\section*{Translational sum rules in a parabolic quantum dot}

\subsection*{Problem}

A model quantum dot holds $N$ electrons that move in the plane $\mathbf r=(x,y)$. They have charge $-e$ and effective mass $m$, and the host has relative permittivity $\kappa$. The Hamiltonian is
\begin{equation}
H=\sum_{i}\Big[-\frac{\hbar^2}{2m}\nabla_i^2+v(\mathbf r_i)\Big]
+\sum_{i<j}\frac{e^2}{4\pi\varepsilon_0\kappa\,|\mathbf r_i-\mathbf r_j|},
\qquad v(\mathbf r)=\tfrac12 m\omega^2r^2 .
\label{eq:H}
\end{equation}
Take $N=2$ and the assumed model values $m=0.07\,m_e$ and $\kappa=12.5$. The scales of length and energy are
\begin{equation}
a_*=\frac{4\pi\varepsilon_0\kappa\hbar^2}{me^2},\qquad
E_*=\frac{\hbar^2}{ma_*^2}=\frac{e^2}{4\pi\varepsilon_0\kappa a_*}.
\label{eq:scales}
\end{equation}
The confinement is assumed to be tuned to $\hbar\omega=E_*$. The temperature is zero. A static uniform field, of strength $F=500\,\mathrm{V/cm}$ inside the host, is applied along $x$. Responses are wanted to first order in $F$.

\begin{enumerate}
\item[(a)] For a general binding potential $v$, derive the sum rules that a rigid shift imposes on the density response $\chi$, the Kohn--Sham response $\chi_s$ and the exchange-correlation kernel $f_{xc}$.
\item[(b)] Find the polarisability of the dot, the displacement of its electrons, the induced dipole and the change in energy.
\item[(c)] For a finite system bound by movable centres, derive the sum rules for the force constants and the Born charges. Check the first on the dot.
\item[(d)] Find the ground state, the density and the Kohn--Sham potential of the dot at $F=0$.
\item[(e)] Find the changes that the field causes in the Hartree, exchange-correlation and Kohn--Sham potentials. Give the corresponding fields at the centre.
\item[(f)] Find the diagonal matrix element of $f_{xc}$ for the density change $\partial_xn$. Show that $\chi_s$ by itself overestimates the polarisability.
\end{enumerate}

\subsection*{Solution}

\paragraph{Conventions and premises.}
All potentials are potential energies of one electron, and $n$ is the number density. The Kohn--Sham potential is
\begin{equation}
v_s=v+v_H+v_{xc},\qquad
v_H(\mathbf r)=\int f_H(\mathbf r,\mathbf r')\,n(\mathbf r')\,d^2r',\qquad
f_H=\frac{e^2}{4\pi\varepsilon_0\kappa\,|\mathbf r-\mathbf r'|}.
\label{eq:vs}
\end{equation}
The static kernels are functional derivatives at fixed $N$, taken at the unperturbed ground state:
\begin{equation}
\chi(\mathbf r,\mathbf r')=\frac{\delta n(\mathbf r)}{\delta v(\mathbf r')},\qquad
\chi_s(\mathbf r,\mathbf r')=\frac{\delta n(\mathbf r)}{\delta v_s(\mathbf r')},\qquad
f_{xc}(\mathbf r,\mathbf r')=\frac{\delta v_{xc}(\mathbf r)}{\delta n(\mathbf r')}.
\label{eq:kernels}
\end{equation}
In the plane, $\chi$ and $\chi_s$ have dimension $\text{energy}^{-1}\,\text{length}^{-4}$, and $f_H$ and $f_{xc}$ are energies. We abbreviate $(\chi h)(\mathbf r)=\int\chi(\mathbf r,\mathbf r')h(\mathbf r')\,d^2r'$, likewise for the other kernels, and $\langle h_1|h_2\rangle=\int h_1h_2\,d^2r$.

Three premises are used.
\begin{enumerate}
\item[(i)] The ground state is bound and non-degenerate, and $n$ decays fast enough for boundary terms to vanish in partial integrations.
\item[(ii)] The same $n$ is the density of a non-degenerate ground state of non-interacting electrons in a local potential $v_s$.
\item[(iii)] The derivatives in \eqref{eq:kernels} exist.
\end{enumerate}
At fixed $N$ a constant added to a potential changes no density. Equations between potentials therefore hold up to additive constants, which we drop.

\subsubsection*{(a) The three sum rules}

\emph{Interacting electrons.} Replace $v(\mathbf r)$ by $v(\mathbf r-\boldsymbol\xi)$, with $\boldsymbol\xi$ a constant vector. The kinetic energy and the interaction are unchanged when every $\mathbf r_i$ is shifted by $\boldsymbol\xi$. So if $\Psi(\mathbf r_1,\dots,\mathbf r_N)$ is the ground state for $v$, then $\Psi(\mathbf r_1-\boldsymbol\xi,\dots,\mathbf r_N-\boldsymbol\xi)$ is the ground state for the shifted potential. It has the same energy and the density $n(\mathbf r-\boldsymbol\xi)$. To first order in $\boldsymbol\xi$,
\begin{equation}
\delta v=-\boldsymbol\xi\cdot\nabla v,\qquad
\delta n=-\boldsymbol\xi\cdot\nabla n .
\label{eq:shift}
\end{equation}
Insert both in $\delta n=\chi\,\delta v$. The minus signs cancel, and $\boldsymbol\xi$ is arbitrary:
\begin{equation}
\int\chi(\mathbf r,\mathbf r')\,\nabla'v(\mathbf r')\,d^2r'=\nabla n(\mathbf r).
\label{eq:rule1}
\end{equation}

\emph{Kohn--Sham electrons.} The argument holds equally without the interaction. By (ii), the potential $v_s(\mathbf r-\boldsymbol\xi)$ then produces $n(\mathbf r-\boldsymbol\xi)$, so
\begin{equation}
\int\chi_s(\mathbf r,\mathbf r')\,\nabla'v_s(\mathbf r')\,d^2r'=\nabla n(\mathbf r).
\label{eq:rule2}
\end{equation}

\emph{The kernel.} Now regard the potentials as functionals of the density. By the Hohenberg--Kohn theorem, applied to each of the two systems, the density $n(\mathbf r-\boldsymbol\xi)$ fixes its potentials up to constants. They are therefore $v(\mathbf r-\boldsymbol\xi)$ and $v_s(\mathbf r-\boldsymbol\xi)$. Since $f_H$ is a function of $\mathbf r-\mathbf r'$, the Hartree potential shifts rigidly too, which gives
\begin{equation}
f_H\nabla n=\nabla v_H .
\label{eq:ruleH}
\end{equation}
Hence $v_{xc}=v_s-v-v_H$ shifts rigidly, and $\delta v_{xc}=-\boldsymbol\xi\cdot\nabla v_{xc}$. Compare with $\delta v_{xc}=f_{xc}\,\delta n$:
\begin{equation}
\int f_{xc}(\mathbf r,\mathbf r')\,\nabla'n(\mathbf r')\,d^2r'=\nabla v_{xc}(\mathbf r).
\label{eq:rule3}
\end{equation}

\emph{Consistency.} For any perturbation, $\delta n=\chi_s\,\delta v_s$ with $\delta v_s=\delta v+(f_H+f_{xc})\,\delta n$. This is the Dyson equation
\begin{equation}
\chi=\chi_s+\chi_s\,(f_H+f_{xc})\,\chi .
\label{eq:dyson}
\end{equation}
Apply its right side to $\nabla v$ and use \eqref{eq:rule1}, \eqref{eq:ruleH} and \eqref{eq:rule3}. The result is $\chi_s\nabla(v+v_H+v_{xc})=\chi_s\nabla v_s$. By \eqref{eq:rule2} this is $\nabla n$, which equals the left side. Neither the shape of $v$ nor the number of dimensions entered the derivation.

\subsubsection*{(b) Polarisability}

The field adds $\delta v=eFx$. In the parabolic well $\partial_xv=m\omega^2x$, so this perturbation has the form \eqref{eq:shift}:
\begin{equation}
\delta v=-\xi\,\partial_xv,\qquad \xi=-\frac{eF}{m\omega^2}.
\label{eq:xi}
\end{equation}
The $x$ component of \eqref{eq:rule1} reads $\chi x=\partial_xn/(m\omega^2)$. Therefore $\delta n=-\xi\,\partial_xn$: the density moves rigidly by $\xi$, against the field. Partial integration gives $\langle x|\partial_xn\rangle=-N$, and so
\begin{equation}
\langle x|\chi x\rangle=-\frac{N}{m\omega^2}.
\label{eq:xchix}
\end{equation}
The induced dipole is $p=-e\langle x|\delta n\rangle=-Ne\xi$. With the definition $p=\alpha F$,
\begin{equation}
\alpha=-e^2\langle x|\chi x\rangle=\frac{Ne^2}{m\omega^2}.
\label{eq:alpha}
\end{equation}
In units with $e=m=1$ this is $N/\omega^2$. At given $\omega$ it does not depend on the strength of the interaction. The energy follows on completing the square:
\begin{equation}
v+eFx=\tfrac12m\omega^2\big[(x-\xi)^2+y^2\big]-\frac{e^2F^2}{2m\omega^2}.
\label{eq:square}
\end{equation}
The shifted well has the same ground-state energy as the original one. The constant, counted $N$ times, gives $\Delta E=-\tfrac12\alpha F^2$. Equation \eqref{eq:square} also shows that the rigid displacement holds at any $F$ for the Hamiltonian \eqref{eq:H}.

\emph{Numbers.} From \eqref{eq:scales}, $a_*=9.45\,\mathrm{nm}$ and $E_*=\hbar\omega=12.2\,\mathrm{meV}$. The spring constant of the well is
\begin{equation}
m\omega^2=\frac{E_*}{a_*^2}=0.1365\ \mathrm{meV/nm^2}.
\end{equation}
The force on one electron has magnitude $eF=0.0500\,\mathrm{meV/nm}$. Then
\begin{equation}
\begin{aligned}
\xi&=-eF/(m\omega^2)=-0.366\ \mathrm{nm},\\
p&=-Ne\xi=0.732\ e\,\mathrm{nm},\\
\Delta E&=-\tfrac12pF=-0.0183\ \mathrm{meV}.
\end{aligned}
\end{equation}
Expressed as a volume, the polarisability at $\hbar\omega=E_*$ is
\begin{equation}
\frac{\alpha}{4\pi\varepsilon_0\kappa}=Na_*^3=1688\ \mathrm{nm^3}.
\end{equation}

\subsubsection*{(c) Force constants and Born charges}

Let $v=\sum_Iv_I(\mathbf r-\mathbf X_I)$ be a finite sum of smooth potentials attached to centres at $\mathbf X_I$. Greek indices label Cartesian components. Moving centre $J$ changes the density by $\partial n/\partial X_{J\nu}=-\chi\,\partial_\nu v_J$. The Hellmann--Feynman theorem gives $\partial E/\partial X_{I\mu}=-\langle n|\partial_\mu v_I\rangle$ for the electronic energy $E$. Differentiate once more:
\begin{equation}
\Phi_{I\mu,J\nu}=\frac{\partial^2E}{\partial X_{I\mu}\,\partial X_{J\nu}}
=\delta_{IJ}\langle n|\partial_\mu\partial_\nu v_I\rangle
+\langle\partial_\mu v_I|\chi\,\partial_\nu v_J\rangle .
\label{eq:Phi}
\end{equation}
Sum over $J$, use \eqref{eq:rule1} and integrate by parts:
\begin{equation}
\sum_J\Phi_{I\mu,J\nu}=\langle n|\partial_\mu\partial_\nu v_I\rangle
+\langle\partial_\mu v_I|\partial_\nu n\rangle=0 .
\label{eq:acoustic}
\end{equation}
This is the acoustic sum rule. An interaction among the centres that is invariant under a common shift adds zero to the sum.

Let centre $J$ carry the charge $Z_Je$. The total dipole is $P_\mu=e\sum_JZ_JX_{J\mu}-e\langle r_\mu|n\rangle$, and the Born charges are
\begin{equation}
Z^*_{J,\mu\nu}=\frac1e\frac{\partial P_\mu}{\partial X_{J\nu}}
=Z_J\delta_{\mu\nu}+\langle r_\mu|\chi\,\partial_\nu v_J\rangle .
\end{equation}
By \eqref{eq:rule1} and $\langle r_\mu|\partial_\nu n\rangle=-N\delta_{\mu\nu}$,
\begin{equation}
\sum_JZ^*_{J,\mu\nu}=\Big(\sum_JZ_J-N\Big)\delta_{\mu\nu},
\end{equation}
which vanishes for a neutral system.

The dot has one centre, the bottom of the well. The first term of $\Phi_{xx}$ in \eqref{eq:Phi} is $Nm\omega^2=0.273\,\mathrm{meV/nm^2}$; it is the stiffness for moving the well with the electrons held fixed. By \eqref{eq:xchix} the second term is $(m\omega^2)^2\langle x|\chi x\rangle=-Nm\omega^2$. The two cancel, as \eqref{eq:acoustic} requires.

\subsubsection*{(d) Ground state and Kohn--Sham potential}

From here on, formulas use lengths in $a_*$ and energies in $E_*$, so that $\hbar=m=\omega=e^2/(4\pi\varepsilon_0\kappa)=1$. Units are restored in the results. With $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$ and $\mathbf u=\mathbf r_1-\mathbf r_2$, the two-electron Hamiltonian separates:
\begin{equation}
H=\Big(-\tfrac14\nabla_R^2+R^2\Big)+\Big(-\nabla_u^2+\tfrac14u^2+\frac1u\Big).
\end{equation}
The first bracket has the eigenfunction $e^{-R^2}$ with eigenvalue $1$. In the second, try $w(u)\,e^{-u^2/4}$ with eigenvalue $E_{\rm rel}$:
\begin{equation}
-\frac{d^2w}{du^2}+\Big(u-\frac1u\Big)\frac{dw}{du}+\Big(1+\frac1u\Big)w=E_{\rm rel}\,w .
\end{equation}
For $w=1+u$ the left side is $2(1+u)$, so $E_{\rm rel}=2$. The product
\begin{equation}
\Psi=C\,(1+u)\,e^{-R^2-u^2/4}=C\,\big(1+|\mathbf r_1-\mathbf r_2|\big)\,e^{-(r_1^2+r_2^2)/2}
\label{eq:Psi}
\end{equation}
has no node and is therefore the non-degenerate ground state. It is symmetric, so the spin state is a singlet. Its energy is $3E_*=36.6\,\mathrm{meV}$.

The integrals over $u$ follow from one formula, obtained by integrating the series of the Bessel function $J_0$ term by term:
\begin{equation}
\int_0^\infty u^{k+1}e^{-\lambda u^2}J_0(bu)\,du
=\frac{\Gamma(1+k/2)}{2\lambda^{1+k/2}}\,M\Big(1+\frac k2,1,-\frac{b^2}{4\lambda}\Big).
\label{eq:master}
\end{equation}
Here $k\ge0$, $\lambda>0$, $b$ may be complex, and $M$ is Kummer's function ${}_1F_1$. The case $b=0$ gives the normalisation and the mean square radius $\overline{r^2}=\overline{R^2}+\overline{u^2}/4$:
\begin{equation}
C^2=\frac1{\pi^2D},\qquad D=3+\sqrt{2\pi},\qquad
\overline{r^2}=\frac12+\frac{10+3\sqrt{2\pi}}{4D}=1.295.
\label{eq:r2}
\end{equation}
The root-mean-square radius is $10.8\,\mathrm{nm}$.

For the density put $\mathbf r_2=\mathbf r-\mathbf u$ and $z=r^2$. The angular integral gives the modified Bessel function $I_0(2ru)=J_0(2iru)$:
\begin{equation}
n=2\int|\Psi(\mathbf r,\mathbf r_2)|^2\,d^2r_2
=4\pi C^2e^{-2z}\int_0^\infty u\,(1+u)^2e^{-u^2}I_0(2ru)\,du .
\end{equation}
Use \eqref{eq:master} and Kummer's transformation $M(a,1,z)=e^zM(1-a,1,-z)$:
\begin{equation}
n=\frac{2}{\pi D}\,e^{-z}g(z),\qquad g(z)=2+z+\sqrt\pi\,M\big(-\tfrac12,1,-z\big).
\label{eq:n}
\end{equation}
At the centre $n(0)=0.00488\,\mathrm{nm^{-2}}$. The Fourier transform $\tilde n(q)=\int n\,e^{-i\mathbf q\cdot\mathbf r}d^2r$ factorises, because $\mathbf r_1=\mathbf R+\mathbf u/2$. The average over $\mathbf R$ gives $e^{-t}$ with $t=q^2/8$. The average over $\mathbf u$ is \eqref{eq:master} with $\lambda=1/2$ and $b=q/2$:
\begin{equation}
\tilde n(q)=\frac2D\,e^{-t}\Big[(3-2t)\,e^{-t}+\sqrt{2\pi}\,M\big(\tfrac32,1,-t\big)\Big].
\label{eq:nq}
\end{equation}
The transform of $1/r$ in the plane is $2\pi/q$, so
\begin{equation}
v_H(r)=\int_0^\infty\tilde n(q)\,J_0(qr)\,dq .
\label{eq:vH}
\end{equation}

The Kohn--Sham system has one doubly occupied orbital $\varphi=\sqrt{n/2}$. Solve its Schr\"odinger equation for the potential, drop the constant orbital energy and write $L=\ln n$:
\begin{equation}
v_s=\frac{\nabla^2\varphi}{2\varphi}=\tfrac14\nabla^2L+\tfrac18|\nabla L|^2
=L'+zL''+\tfrac12zL'^2 .
\label{eq:vsL}
\end{equation}
Primes on $L$ and $g$ denote $d/dz$, and $L'=-1+g'/g$. The orbital has no node, so it is the ground state in this potential, and premise (ii) is met. Equations \eqref{eq:vH} and \eqref{eq:vsL} then determine $v_{xc}=v_s-v-v_H$.

\subsubsection*{(e) Induced potentials}

By (b), the density change is $-\xi\,\partial_xn$. Equations \eqref{eq:ruleH} and \eqref{eq:rule3} give the action of both kernels on this function in terms of ground-state potentials:
\begin{equation}
\delta v_H=-\xi\,\partial_xv_H,\qquad
\delta v_{xc}=-\xi\,\partial_xv_{xc},\qquad
\delta v_s=-\xi\,\partial_xv_s .
\end{equation}
The third is the sum of the first two and \eqref{eq:xi}. By \eqref{eq:rule2} it returns $\chi_s\,\delta v_s=-\xi\,\partial_xn$, so the solution is self-consistent. All unperturbed potentials are radial. With units restored, and $A$ standing for $H$, $xc$ or $s$,
\begin{equation}
\delta v_A=eFx\,\gamma_A(r),\qquad
\gamma_A=\frac{1}{m\omega^2r}\frac{dv_A}{dr},\qquad
\gamma_s=1+\gamma_H+\gamma_{xc}.
\label{eq:gamma}
\end{equation}
Define the field belonging to $\delta v_A$ by $F_A=e^{-1}\partial_x\delta v_A$. On the line $x=0$ it equals $\gamma_AF$. Differentiate \eqref{eq:vsL} and \eqref{eq:vH}:
\begin{equation}
\gamma_s=4L''+2zL'''+L'^2+2zL'L'',\qquad
\gamma_H=-\frac1r\int_0^\infty q\,\tilde n(q)\,J_1(qr)\,dq .
\label{eq:gammas}
\end{equation}
The derivatives of $g$ follow from $dM(a,b,-z)/dz=-(a/b)\,M(a+1,b+1,-z)$. At the centre,
\begin{equation}
g(0)=2+\sqrt\pi,\qquad g'(0)=\tfrac12g(0),\qquad g''(0)=-\tfrac18\sqrt\pi .
\end{equation}
Thus $L'(0)=-\tfrac12$ and $L''(0)=-\tfrac14-\sqrt\pi/[8(2+\sqrt\pi)]$, and
\begin{equation}
\gamma_s(0)=-\frac34-\frac{\sqrt\pi}{2(2+\sqrt\pi)},\qquad
\gamma_H(0)=-\frac12\int_0^\infty q^2\,\tilde n(q)\,dq .
\end{equation}
Evaluate the integrals numerically and take $\gamma_{xc}$ from \eqref{eq:gamma}:

\begin{center}
\begin{tabular}{ccrrr}
\hline
$r/a_*$ & $r$ (nm) & $\gamma_H$ & $\gamma_{xc}$ & $\gamma_s$\\
\hline
$0$ & $0$ & $-1.836$ & $-0.149$ & $-0.985$\\
$1/2$ & $4.72$ & $-1.717$ & $0.293$ & $-0.424$\\
$1$ & $9.45$ & $-1.302$ & $0.653$ & $0.351$\\
$2$ & $18.9$ & $-0.350$ & $0.230$ & $0.879$\\
$3$ & $28.3$ & $-0.086$ & $0.048$ & $0.962$\\
\hline
\end{tabular}
\end{center}

For the applied $F=500\,\mathrm{V/cm}$ the fields at the centre are
\begin{equation}
\begin{aligned}
F_H&=-918\ \mathrm{V/cm},\\
F_{xc}&=-74\ \mathrm{V/cm},\\
F_s&=F+F_H+F_{xc}=-492\ \mathrm{V/cm}.
\end{aligned}
\end{equation}
The Kohn--Sham field at the centre opposes the applied field. By \eqref{eq:gamma}, the negative $\gamma_s(0)$ also means that $v_s$ has a local maximum there. The factor $\gamma_s$ changes sign at $r=7.05\,\mathrm{nm}$, and $\delta v_s$ vanishes on that circle. The interacting electrons are displaced rigidly by a uniform field; the Kohn--Sham electrons need this non-uniform one for the same displacement.

The factors $\gamma_A=\delta v_A/(eFx)$, which give the fields on the line $x=0$ in units of $F$, are plotted against $r/a_*$ for $N=2$ and $\hbar\omega=E_*$. Near the centre the Hartree field outweighs the applied one, and $\gamma_s$ is negative inside $r=0.746\,a_*$; the exchange-correlation field opposes the applied field at the centre but supports it further out. At the edge of the dot $\gamma_H$ and $\gamma_{xc}$ fade, and $\gamma_s$ approaches $1$, the value for the applied field alone.

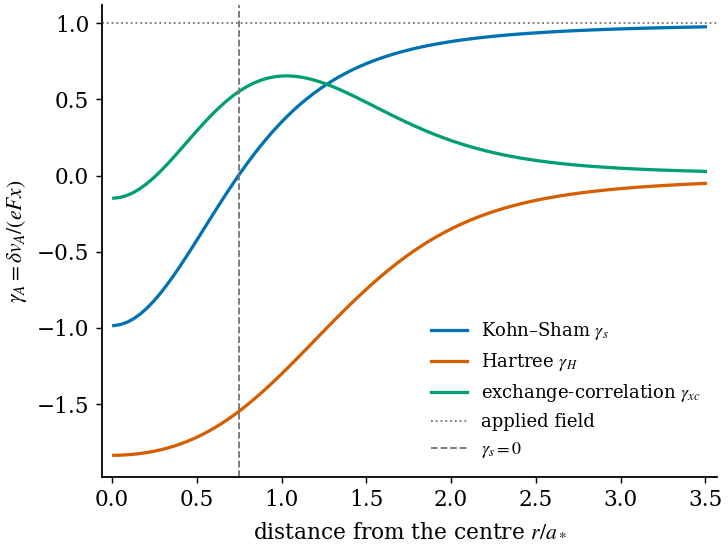

\subsubsection*{(f) Matrix element of the kernel; bare Kohn--Sham response}

Define three stiffnesses, using \eqref{eq:ruleH} and \eqref{eq:rule3} for the last two:
\begin{equation}
\begin{aligned}
K_s&=-\langle\partial_xn|\partial_xv_s\rangle,\\
K_H&=\langle\partial_xn|f_H\,\partial_xn\rangle=\langle\partial_xn|\partial_xv_H\rangle,\\
K_{xc}&=\langle\partial_xn|f_{xc}\,\partial_xn\rangle=\langle\partial_xn|\partial_xv_{xc}\rangle .
\end{aligned}
\end{equation}
By \eqref{eq:vs} their sum is $-\langle\partial_xn|\partial_xv\rangle=\langle n|\partial_x^2v\rangle$. With units restored,
\begin{equation}
K_s+K_H+K_{xc}=Nm\omega^2 .
\label{eq:budget}
\end{equation}

To find $K_s$, vary \eqref{eq:vsL} with $\delta n=n\eta$, that is $\delta L=\eta$:
\begin{equation}
\delta v_s=\tfrac14\big(\nabla^2\eta+\nabla L\cdot\nabla\eta\big)
=\frac{1}{4n}\nabla\cdot(n\nabla\eta).
\label{eq:inverse}
\end{equation}
This is the inverse of $\chi_s$ for one doubly occupied orbital. For $\eta=\partial_xL$ the middle expression is the $x$ derivative of \eqref{eq:vsL}, which confirms \eqref{eq:rule2} directly. Insert this $\eta=2xL'$ in $K_s$, integrate by parts and average over the angle:
\begin{equation}
K_s=\frac14\int n\,|\nabla\partial_xL|^2\,d^2r
=\frac\pi2\int_0^\infty n\,\big[(L'+2zL'')^2+L'^2\big]\,dz .
\end{equation}
The Hartree term follows from Parseval's theorem:
\begin{equation}
K_H=\int\frac{d^2q}{(2\pi)^2}\,q_x^2\,\frac{2\pi}{q}\,\tilde n^2
=\frac12\int_0^\infty q^2\,\tilde n(q)^2\,dq .
\end{equation}
Numerical integration with \eqref{eq:n} and \eqref{eq:nq}, followed by \eqref{eq:budget}, gives
\begin{equation}
\begin{aligned}
K_s&=1.274\,E_*/a_*^2=0.174\ \mathrm{meV/nm^2},\\
K_H&=1.584\,E_*/a_*^2=0.216\ \mathrm{meV/nm^2},\\
K_{xc}&=-0.858\,E_*/a_*^2=-0.117\ \mathrm{meV/nm^2}.
\end{aligned}
\end{equation}
The matrix element of $f_{xc}$ is negative. Without it, the left side of \eqref{eq:budget} would be too large by a factor $1.43$. A kernel used with this ground state must reproduce this $K_{xc}$ if it is to satisfy \eqref{eq:rule3}.

Finally freeze $v_H$ and $v_{xc}$. The polarisability is then $\alpha_s=-e^2\langle x|\chi_sx\rangle$. Measure polarisabilities in $e^2a_*^2/E_*$, so that $\alpha=N$. Let $\eta$ solve \eqref{eq:inverse} for $\delta v_s=x$. Multiply that equation by $n\eta$, or by $nx$, and integrate by parts:
\begin{equation}
\alpha_s=-\int n\,x\,\eta\,d^2r=\frac14\int n\,|\nabla\eta|^2\,d^2r,\qquad
\frac N2\,\overline{r^2}=\int n\,x^2\,d^2r=-\frac14\int n\,\partial_x\eta\,d^2r .
\end{equation}
The Cauchy--Schwarz inequality gives $\big(\int n\,\partial_x\eta\,d^2r\big)^2\le N\int n\,|\nabla\eta|^2\,d^2r$. Hence $4N^2\big(\overline{r^2}\big)^2\le4N\alpha_s$, and with \eqref{eq:r2}
\begin{equation}
\frac{\alpha_s}{\alpha}\ge\big(\overline{r^2}\big)^2=1.68,\qquad
\frac{\alpha_s}{4\pi\varepsilon_0\kappa}\ge2832\ \mathrm{nm^3},
\end{equation}
where units are restored in the second inequality. So $\chi_s$ by itself overestimates the polarisability. The kernels $f_H$ and $f_{xc}$ in \eqref{eq:dyson} bring it down to the $1688\,\mathrm{nm^3}$ of \eqref{eq:alpha}.

\paragraph{Range of validity.}
The sum rules \eqref{eq:rule1}, \eqref{eq:rule2} and \eqref{eq:rule3} rest on premises (i)--(iii) and on the translational invariance of the kinetic energy and the interaction. Equation \eqref{eq:alpha} needs a parabolic well in addition. Parts (d)--(f) need $N=2$, motion in a plane and $\hbar\omega=E_*$. The values with units are those of the model with the assumed $m$ and $\kappa$.